# Drain-current mismatch against inversion level

## Statement

Two nominally identical n-channel transistors have grounded sources, equal gate voltages and saturated drains. Let $U_T=k_BT/q_e$ be the thermal voltage, $n$ the slope factor, $\beta=\mu C W/L$ the gain factor, $I_S=2n\beta U_T^2$ the specific current and $IC=I/I_S$ the inversion coefficient. To first order in the differences between the two devices,

$$\sigma^2\!\left(\frac{\Delta I}{I}\right)=\sigma^2\!\left(\frac{\Delta\beta}{\beta}\right)+\left(\frac{g_m}{I}\right)^2\sigma^2(\Delta V_T),\qquad \frac{g_m}{I}=\frac{2}{nU_T\left(1+\sqrt{1+4\,IC}\right)} .$$

In weak inversion the threshold term, taken as a standard deviation, tends to $\sigma(\Delta V_T)/(nU_T)$. In the square-law limit the two terms are equal at the overdrive $2A_{VT}/A_\beta$, where $A_{VT}$ and $A_\beta$ are the area coefficients defined in Problem 4.

**Premises.** The channel is a thin sheet of electrons with Boltzmann statistics, constant mobility $\mu$ and the Einstein relation. Trapped charge is fixed. The gate couples to the sheet through the capacitance $C$ per area. A back electrode at source potential couples to it through $C_b$ per area. All potentials are measured from the source.

## Problem 1. The charge law

Let $Q$ be the magnitude of the mobile charge per area, $\psi$ the sheet potential and $V$ the electron quasi-Fermi potential. Show that, with $n=1+C_b/C$ and $q=Q/(2nCU_T)$,

$$2q+\ln q=\frac{1}{U_T}\left(\frac{V_G-V_T}{n}-V\right),$$

and identify $V_T$.

**Solution.** The threshold voltage is $V_T=V_0+nU_T\ln(2nCU_T/Q_0)$, where $V_0$ absorbs the fixed charges and work-function differences, and $Q_0$ is the mobile charge at $\psi=V$.

*Proof.* Charge balance of the sheet reads

$$Q=C(V_G-V_0-\psi)-C_b\psi=nC\left(\frac{V_G-V_0}{n}-\psi\right).$$

Boltzmann statistics give $Q=Q_0\exp[(\psi-V)/U_T]$, hence $\psi=V+U_T\ln(Q/Q_0)$. Inserting this into the balance and dividing by $nCU_T$ yields

$$\frac{Q}{nCU_T}+\ln\frac{Q}{Q_0}=\frac{1}{U_T}\left(\frac{V_G-V_0}{n}-V\right).$$

The first term is $2q$. The second is $\ln q+\ln(2nCU_T/Q_0)$, and its constant part moves into $V_T$. ∎

## Problem 2. The saturation current

Find the drain current in terms of the normalised charges $q_S$ at the source and $q_D$ at the drain, and take the saturation limit.

**Solution.** The current, counted positive from drain to source, is

$$I=I_S\left[(q_S^2+q_S)-(q_D^2+q_D)\right],\qquad I_S=2n\beta U_T^2 .$$

In saturation $q_D\to0$. With $q$ now denoting the source value, $IC=q^2+q$ and

$$q=\frac{\sqrt{1+4\,IC}-1}{2}.$$

*Proof.* Under the Einstein relation, drift and diffusion combine into $I=\mu WQ\,dV/dx$, with $x$ running from source to drain. The current is the same at every $x$, so integration over the length $L$ gives

$$I=\mu\frac{W}{L}\int_0^{V_D}Q\,dV .$$

At fixed gate voltage the charge law gives $dV=-U_T(2+1/q)\,dq$. Therefore

$$I=\mu\frac{W}{L}\,2nCU_T^2\int_{q_D}^{q_S}(2q+1)\,dq ,$$

which is the stated difference. The positive root of $q^2+q=IC$ gives $q$. ∎

## Problem 3. Transconductance per current

Derive $g_m/I$, with $g_m=\partial I/\partial V_G$ in saturation, and its two limits.

**Solution.**

$$\frac{g_m}{I}=\frac{1}{nU_T(1+q)}=\frac{2}{nU_T\left(1+\sqrt{1+4\,IC}\right)} .$$

It tends to $1/(nU_T)$ for $IC\to0$ and approaches $1/(nU_T\sqrt{IC})$ for $IC\to\infty$.

*Proof.* At the source $V=0$, so the charge law gives

$$\frac{\partial q}{\partial V_G}=\frac{1}{nU_T}\,\frac{1}{2+1/q}=\frac{1}{nU_T}\,\frac{q}{2q+1}.$$

Multiplication by $dI/dq=I_S(2q+1)$ yields $g_m=I_Sq/(nU_T)$. Division by $I=I_Sq(q+1)$ gives the first form, and $1+q=(1+\sqrt{1+4\,IC})/2$ gives the second. The limits follow from the square root. ∎

For large $q$ the leading term of the charge law is $2q=(V_G-V_T)/(nU_T)$. With the overdrive $V_{ov}=V_G-V_T$, the leading current is then the square law

$$I=\frac{\beta}{2n}V_{ov}^2,\qquad \frac{g_m}{I}=\frac{2}{V_{ov}} .$$

## Problem 4. From parameter differences to current mismatch

Two devices differ in $\beta$ through $\mu W/L$ and in $V_T$ through $V_0$. They share $C$, $n$, $Q_0$ and $T$. The differences have zero mean and are uncorrelated. Derive the variance of the relative current difference and its limits.

**Solution.** The variance is the one in the Statement. It falls steadily as $IC$ rises, between the limits

$$\sigma^2\!\left(\frac{\Delta\beta}{\beta}\right)+\left(\frac{\sigma(\Delta V_T)}{nU_T}\right)^2\ \ (IC\to0),\qquad \sigma^2\!\left(\frac{\Delta\beta}{\beta}\right)\ \ (IC\to\infty).$$

*Proof.* The current has the form $I=2n\beta U_T^2\,(q^2+q)$, where $q$ depends on the gate voltage and threshold through $V_G-V_T$. Hence $\partial\ln I/\partial\beta=1/\beta$ and $\partial\ln I/\partial V_T=-g_m/I$. To first order,

$$\frac{\Delta I}{I}=\frac{\Delta\beta}{\beta}-\frac{g_m}{I}\,\Delta V_T .$$

Squaring and averaging removes the cross term, because the differences are uncorrelated. The minus sign disappears in the square. The limits and the steady fall follow from $g_m/I$ in Problem 3. ∎

**Area convention.** For a pair whose devices each have gate area $WL$, the coefficients are defined by

$$\sigma(\Delta V_T)=\frac{A_{VT}}{\sqrt{WL}},\qquad \sigma\!\left(\frac{\Delta\beta}{\beta}\right)=\frac{A_\beta}{\sqrt{WL}} .$$

These are standard deviations of the difference between two devices, not of one device about its mean.

## Problem 5. Where the two terms are equal

Find the inversion coefficient at which the threshold and gain terms contribute equally, and compare it with the square law.

**Solution.** Let $r=A_{VT}/(A_\beta nU_T)$. For $r>1$ the terms are equal at

$$IC_\times=r(r-1),\qquad V_G-V_T=nU_T\left[2(r-1)+\ln(r-1)\right].$$

The square law puts the equality at

$$V_{ov}=\frac{2A_{VT}}{A_\beta},\qquad IC=r^2 .$$

For $r\le1$ the gain term is the larger one at every $IC>0$.

*Proof.* The area cancels from the condition $(g_m/I)A_{VT}=A_\beta$. With $g_m/I=1/[nU_T(1+q)]$ this becomes $1+q=r$. A positive $q$ requires $r>1$. Then $IC_\times=q(q+1)=r(r-1)$, and the charge law at $V=0$ supplies the gate voltage. If $r\le1$, then $(g_m/I)A_{VT}/A_\beta=r/(1+q)<1$.

In the square law the condition is $2A_{VT}/V_{ov}=A_\beta$, so $V_{ov}=2A_{VT}/A_\beta=2nU_Tr$. The current is $\beta V_{ov}^2/(2n)=I_Sr^2$. The full law therefore places the equality at a current smaller by the factor $1-1/r$. ∎

## Problem 6. An IGZO pixel driver

An indium gallium zinc oxide (IGZO) thin-film transistor drives the current of a display pixel. Two neighbouring pixels store the same gate–source voltage. The transistor is represented by the model above at 300 K, with these assumed parameters:

- gate insulator: thickness 100 nm, relative permittivity 4;
- back insulator: thickness 200 nm, same permittivity, with its electrode tied to the source;
- mobility: 10 cm²/(V s);
- channel: $W$ = 6 µm, $L$ = 12 µm;
- mismatch: $A_{VT}$ = 50 mV µm, $A_\beta$ = 5 % µm.

(a) Find the current mismatch at 0.1 nA, 10 nA and 1000 nA. (b) Find the current at which the two terms are equal. (c) Find the channel size that gives a mismatch of 1 % at 10 nA with $W/L$ unchanged. (d) At the same current and the original area, change the channel to $W$ = 3 µm and $L$ = 24 µm, and find the mismatch.

**Solution (a).** The mismatch falls from 12.4 % at the lowest current to 0.654 % at the highest.

The capacitances per area are inversely proportional to the insulator thicknesses, so $n=1+C_b/C$ = 1.50. The thermal voltage is 25.9 mV, the gain factor 177 nA/V² and the specific current 0.355 nA. The area coefficients give $\sigma(\Delta V_T)$ = 5.89 mV and $\sigma(\Delta\beta/\beta)$ = 0.589 %.

| $I$ (nA) | $IC$ | $g_m/I$ (1/V) | threshold term (%) | total (%) |
|---|---|---|---|---|
| 0.1 | 0.282 | 21.0 | 12.4 | 12.4 |
| 10 | 28.2 | 4.42 | 2.61 | 2.67 |
| 1000 | 2820 | 0.481 | 0.284 | 0.654 |

The threshold term exceeds the gain term at the first two currents and is smaller at the third. Its weak-inversion limit is 15.2 %.

**Solution (b).** The terms are equal at 227 nA.

Here $r$ = 25.8, hence $IC_\times$ = 639. The corresponding gate voltage above threshold is 2.05 V. The square law gives an overdrive of 2.00 V and a current of 236 nA. At the equality of the full law the total mismatch is $\sqrt2\,\sigma(\Delta\beta/\beta)$ = 0.833 %.

The plot below shows the total mismatch and its two terms against the drain current, for the channel with $W$ = 6 µm and $L$ = 12 µm at 300 K. The threshold term is nearly flat in weak inversion, then falls and crosses the constant gain term at the marked current. The total follows the threshold term at low currents and levels off towards the gain term at high currents.

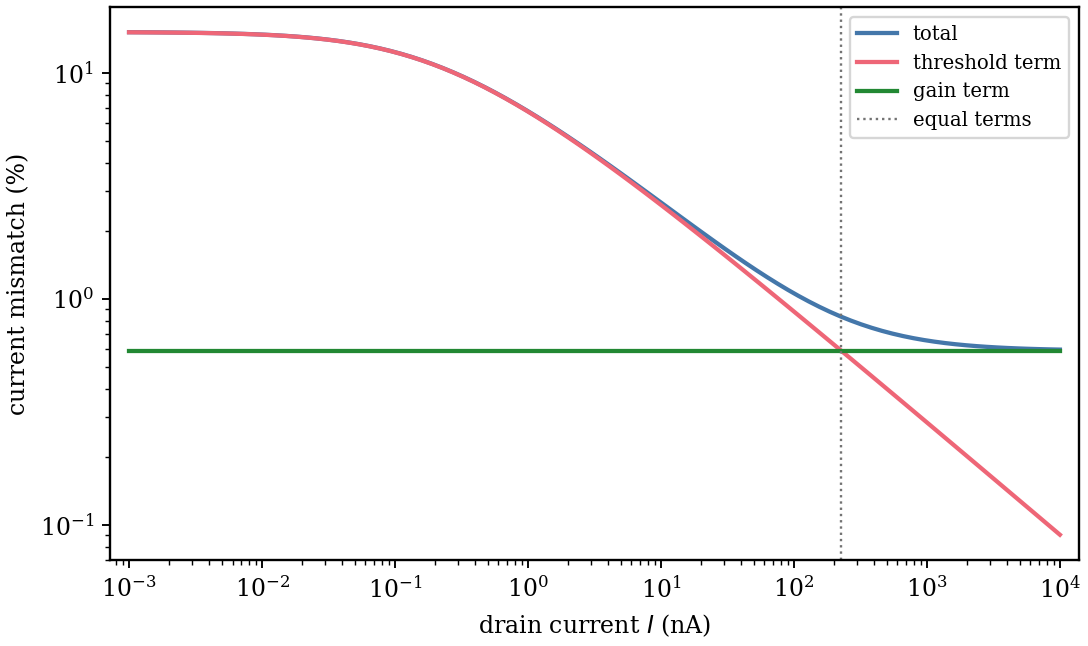

**Solution (c).** The channel needs $W$ = 16.0 µm and $L$ = 32.1 µm.

With $W/L$ fixed, $I_S$, $IC$ and $g_m/I$ are unchanged. For a target $s$ the area convention then gives

$$WL=\frac{A_\beta^2+(g_m/I)^2A_{VT}^2}{s^2},$$

which is 514 µm². The two dimensions follow from this product and the fixed ratio.

**Solution (d).** The mismatch falls from 2.67 % to 1.49 % without a larger channel area.

The area, and with it both parameter deviations, is unchanged. The smaller $W/L$ lowers $I_S$, so $IC$ rises to 113 and $g_m/I$ falls to 2.32 1/V. By the charge law, the gate voltage above threshold rises from 0.436 V to 0.875 V. In this model, the lower mismatch at fixed area and current is therefore obtained with a larger gate voltage.